Separable damage rates and linear life consumption

Let a damage variable D grow under a stress S at the rate dD/dt = G(D, S). A device that spends the times t₁, t₂, … at the stresses S₁, S₂, … consumes its life linearly if

Σ t_i / t_f(S_i) = 1 at failure,

where t_f(S) is the lifetime under constant stress S. The result derived here is this: the rule holds for every stress sequence and every failure level if and only if the rate separates, G(D, S) = f(D) r(S). The factor f need not be constant.

At each line marked "Predict", stop and write down your answer before reading on.

PREMISES AND NOTATION

P1. The single number D describes the state of the device. Every life starts at D = 0 and ends when D first reaches the failure level D_c. The level may be chosen anywhere in 0 < D_c ≤ D_m, where D_m is a fixed upper bound.

P2. The stress is piecewise constant with finitely many steps. Its values come from a set Σ of allowed stresses. The last step ends at failure, and D is continuous when the stress changes.

P3. Within each step dD/dt = G(D, S). For every S in Σ, G is continuous in D and positive on 0 ≤ D ≤ D_m. It depends on the present D and the present S, and on nothing else.

Since the lifetime depends on the chosen level, it is written t_f(S; D_c) where this matters.

STEP 1. TURN THE RATE INTO A CLOCK

Hold S constant. Because G is positive, D rises strictly with time, so time can be written as a function of D. Its derivative is the reciprocal of the rate:

dt/dD = 1 / G(D, S).

Define the time needed to go from 0 to the level x at constant stress S:

T_S(x) = ∫₀ˣ dD / G(D, S).

By P3 the integrand is continuous and positive on a closed interval. Hence T_S(x) is finite and strictly increasing in x, and T_S(0) = 0. The constant-stress lifetime is

t_f(S; D_c) = T_S(D_c).

Predict: a device already carries damage x, produced by some other stress. How long does it need at stress S to get from x to y?

Since G depends on the present D and S alone, the origin of the damage does not matter. The time is the part of the integral between x and y:

time from x to y at S = T_S(y) − T_S(x).   (1)

This is the tool for both directions of the proof.

STEP 2. A SEPARABLE RATE GIVES THE LINEAR RULE

Assume G(D, S) = f(D) r(S). The product is positive for every D and S, so f and r share one fixed sign. If both are negative, reverse both signs; the product stays the same. So take f > 0 and r > 0. At any fixed S, f(D) = G(D, S)/r(S), so f is continuous. Define

Φ(x) = ∫₀ˣ dD / f(D).

The factor r(S) is constant within a step and leaves the integral:

T_S(x) = Φ(x) / r(S).

Now take a sequence of n steps. Let D_i be the damage at the end of step i, with D_0 = 0 and D_n = D_c. Equation (1) gives the duration of step i:

t_i = [Φ(D_i) − Φ(D_{i−1})] / r(S_i).

The lifetime at that stress is

t_f(S_i; D_c) = Φ(D_c) / r(S_i).

Predict: what survives of r(S_i) in the ratio of these two times?

Nothing. It cancels:

t_i / t_f(S_i; D_c) = [Φ(D_i) − Φ(D_{i−1})] / Φ(D_c).

Add the steps. Each intermediate Φ(D_i) appears once with a plus sign and once with a minus sign, so the ends remain:

Σ t_i / t_f(S_i; D_c) = [Φ(D_c) − Φ(0)] / Φ(D_c) = 1,

because Φ(0) = 0. The number of steps, their order and the level D_c were arbitrary. This proves the first direction.

The proof also shows what is consumed linearly. Put A = Φ(D)/Φ(D_c). Since dΦ/dD = 1/f(D), the chain rule gives

dA/dt = [1/f(D)] · f(D) r(S) / Φ(D_c) = r(S)/Φ(D_c) = 1 / t_f(S; D_c).

So A is the consumed fraction of life, and at constant stress it grows linearly in time. The damage D itself has the rate f(D) r(S), which is constant in time at constant stress if and only if f is constant over the range that D passes through. The linear rule needs a linear A, not a linear D.

STEP 3. THE LINEAR RULE FORCES A SEPARABLE RATE

Now assume the rule and derive the form of G. A well-chosen family of sequences is enough.

Fix a failure level D_c and a reference stress S₀ in Σ. Let S be any stress in Σ. Apply S until the damage reaches x, with 0 < x < D_c. Then apply S₀ until failure. By equation (1) the two durations are

t₁ = T_S(x),
t₂ = T_{S₀}(D_c) − T_{S₀}(x).

Divide each by its own lifetime and add:

t₁/t_f(S) + t₂/t_f(S₀) = 1 + T_S(x)/T_S(D_c) − T_{S₀}(x)/T_{S₀}(D_c).   (2)

Predict: the rule says that the left side is 1 for every x. What does this say about the two functions T_S and T_{S₀}?

The last two terms must cancel, so the functions are proportional:

T_S(x) / T_S(D_c) = T_{S₀}(x) / T_{S₀}(D_c) for all 0 < x < D_c.   (3)

In words, each stress spends the same fraction of its lifetime on the way to x.

The rate G is hidden inside the integrals. Since 1/G is continuous in D, the fundamental theorem of calculus gives dT_S/dx = 1/G(x, S). Differentiate (3) with respect to x, keeping D_c fixed:

1 / [G(x, S) T_S(D_c)] = 1 / [G(x, S₀) T_{S₀}(D_c)].

Solve for G(x, S):

G(x, S) = G(x, S₀) · T_{S₀}(D_c) / T_S(D_c).   (4)

The first factor depends on x alone, because S₀ is fixed. The second depends on S alone, because D_c is fixed. Name them

f(x) = G(x, S₀),
r(S) = t_f(S₀; D_c) / t_f(S; D_c).

Then G(x, S) = f(x) r(S) for 0 < x < D_c. Both sides are continuous in x, so the equality extends to x = 0 and x = D_c. The choice D_c = D_m covers the whole range 0 ≤ D ≤ D_m. This proves the second direction and completes the equivalence.

The factors are fixed up to a constant: replacing f by k f and r by r/k, with k > 0, leaves G unchanged. The choice above sets r(S₀) = 1, so r(S) is the acceleration factor relative to S₀.

STEP 4. HOW MUCH OF THE ASSUMPTION WAS USED?

Predict: did Step 3 need the rule at every failure level?

No. It used the level D_m and two-step sequences ending at S₀. These already force separability on the whole range. Step 2 then returns the rule for every sequence and every lower failure level.

There is also a criterion that uses constant-stress lives alone. If G separates, then

t_f(S; D_c) / t_f(S₀; D_c) = r(S₀) / r(S),

which is the same number for every failure level. Conversely, suppose this ratio is a number k(S) for every level y in 0 < y ≤ D_m:

T_S(y) = k(S) T_{S₀}(y).

Differentiating with respect to y gives 1/G(y, S) = k(S)/G(y, S₀), hence

G(y, S) = G(y, S₀) / k(S),

which is separable; continuity includes y = 0. Under the premises, the linear rule therefore holds for all sequences and levels if and only if the acceleration factor does not depend on the failure level.

STEP 5. BREAK THE CONDITION AND WATCH THE ORDER MATTER

Consider a rate that slows as damage accumulates, with a slowing coefficient that depends on stress:

G(D, S) = r(S) / [1 + b(S) D], with r(S) > 0 and b(S) > 0.

Write b₁, b₂ for the coefficients at S₁, S₂. Integration of 1/G gives

T_S(x) = [x + b(S) x²/2] / r(S).

The fraction of life spent in reaching x at constant stress S_j is therefore

F_j(x) = x (2 + b_j x) / [D_c (2 + b_j D_c)].

The rate constant has cancelled, but b_j has not. Apply S₁ up to x and S₂ from there to D_c. Equation (2) gives the sum 1 + E, with E = F₁(x) − F₂(x). Over a common denominator,

E = x [(2 + b₁x)(2 + b₂D_c) − (2 + b₂x)(2 + b₁D_c)] / [D_c (2 + b₁D_c)(2 + b₂D_c)].

In the square bracket the terms 4 and b₁b₂xD_c cancel. What remains is 2b₂D_c + 2b₁x − 2b₁D_c − 2b₂x = 2(b₂ − b₁)(D_c − x). Hence

E = 2 (b₂ − b₁) x (D_c − x) / [D_c (2 + b₁D_c)(2 + b₂D_c)].

Predict: if b₂ > b₁, is the sum at failure above or below 1? What happens if the order is reversed and the switch again occurs at damage x?

For 0 < x < D_c every factor of E is positive, so the sum is 1 + E, above 1. Reversing the order exchanges the indices 1 and 2. This changes the sign of E, so the sum becomes 1 − E, below 1. If b₁ = b₂, then E = 0 for every x: the rate is separable, although it still depends on D.

STEP 6. NUMERICAL ILLUSTRATION: AN OXIDE STEPPED BETWEEN TWO VOLTAGES

Take a model SiO2 gate dielectric whose gate voltage V is switched between 3 V and 4 V. Let D be the density of generated defects divided by a fixed reference density, and set the failure level at D_c = 1. The model rate is

G(D, V) = r(V) / (1 + b D), r(V) = r_L exp[g (V − V_L)], V_L = 3 V.

The assumed parameters are b = 3, r_L = 10⁻⁶ s⁻¹ and g = 5 V⁻¹. Here b is the same at both voltages, so the rate separates with f(D) = 1/(1 + bD). All results below belong to this model.

From Φ(D) = D + bD²/2, the constant-voltage lifetimes are

t_f(3 V) = Φ(D_c)/r_L = 2.50 × 10⁶ s,
t_f(4 V) = Φ(D_c)/r(4 V) = 1.68 × 10⁴ s.

The sequence is:

Step 1: 3 V for 10⁶ s.
Step 2: 4 V for 5000 s.
Step 3: 3 V until failure.

Predict: after step 1, is the damage fraction D/D_c equal to the consumed fraction of life?

It is not. To find D, solve D + bD²/2 = u, where u is the sum of r(V_i) t_i so far. The positive root is

D = [√(1 + 2bu) − 1] / b.

After step 1 this gives D = 0.549, so D/D_c = 0.549, while the consumed life is 0.400. Damage runs ahead of life consumption because f falls as D grows. After step 2 the damage is D = 0.795, still below the failure level.

Between the start and failure, the damage curve of the model lies above the straight line that a constant f would give, and the two meet only at the ends. Plotted is D/D_c against the consumed fraction of life A = Φ(D)/Φ(D_c), for b = 3 and D_c = 1, with the ends of steps 1 and 2 marked. The same curve holds at both voltages, because r(V) cancels in A.

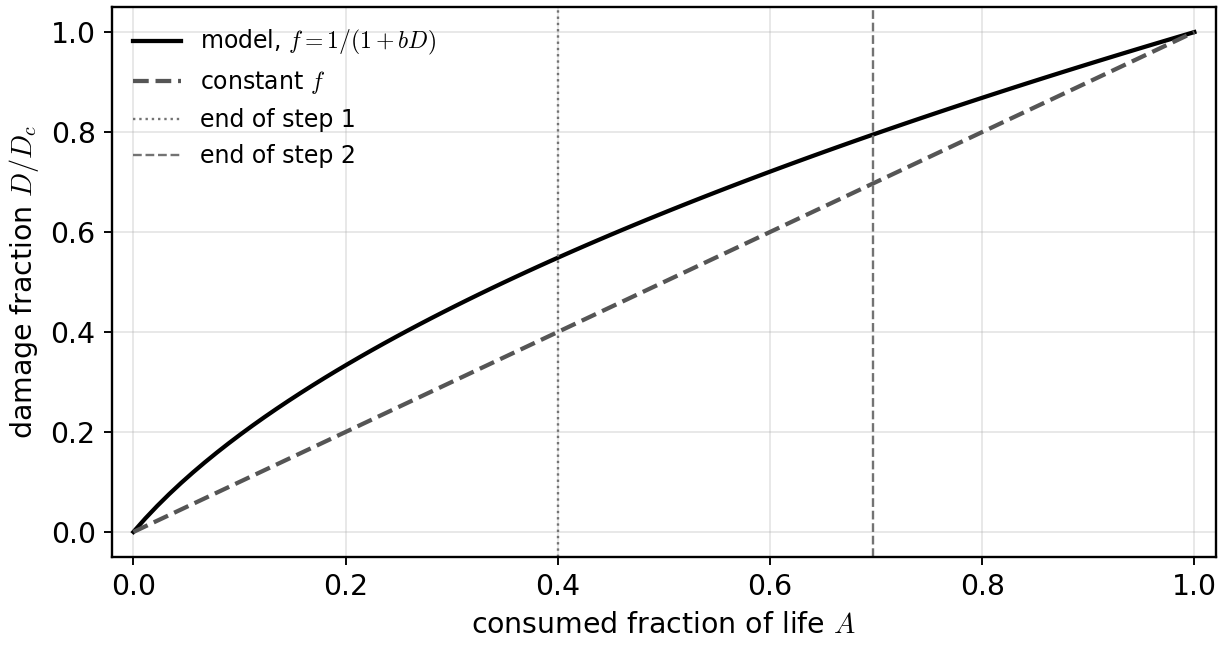

Now find the duration of step 3 in two ways. Integrating the original rate equation from the damage reached,

t₃ = ∫ (1 + bD) dD / r_L, from D = 0.795 to D = 1,

gives t₃ = 7.58 × 10⁵ s. The linear rule, which never asks for D, gives

t₃ = t_f(3 V) · [1 − t₁/t_f(3 V) − t₂/t_f(4 V)] = 7.58 × 10⁵ s.

The two agree. The life fractions of the three steps are 0.400, 0.297 and 0.303, and their sum at failure is 1, although the damage does not grow linearly in time.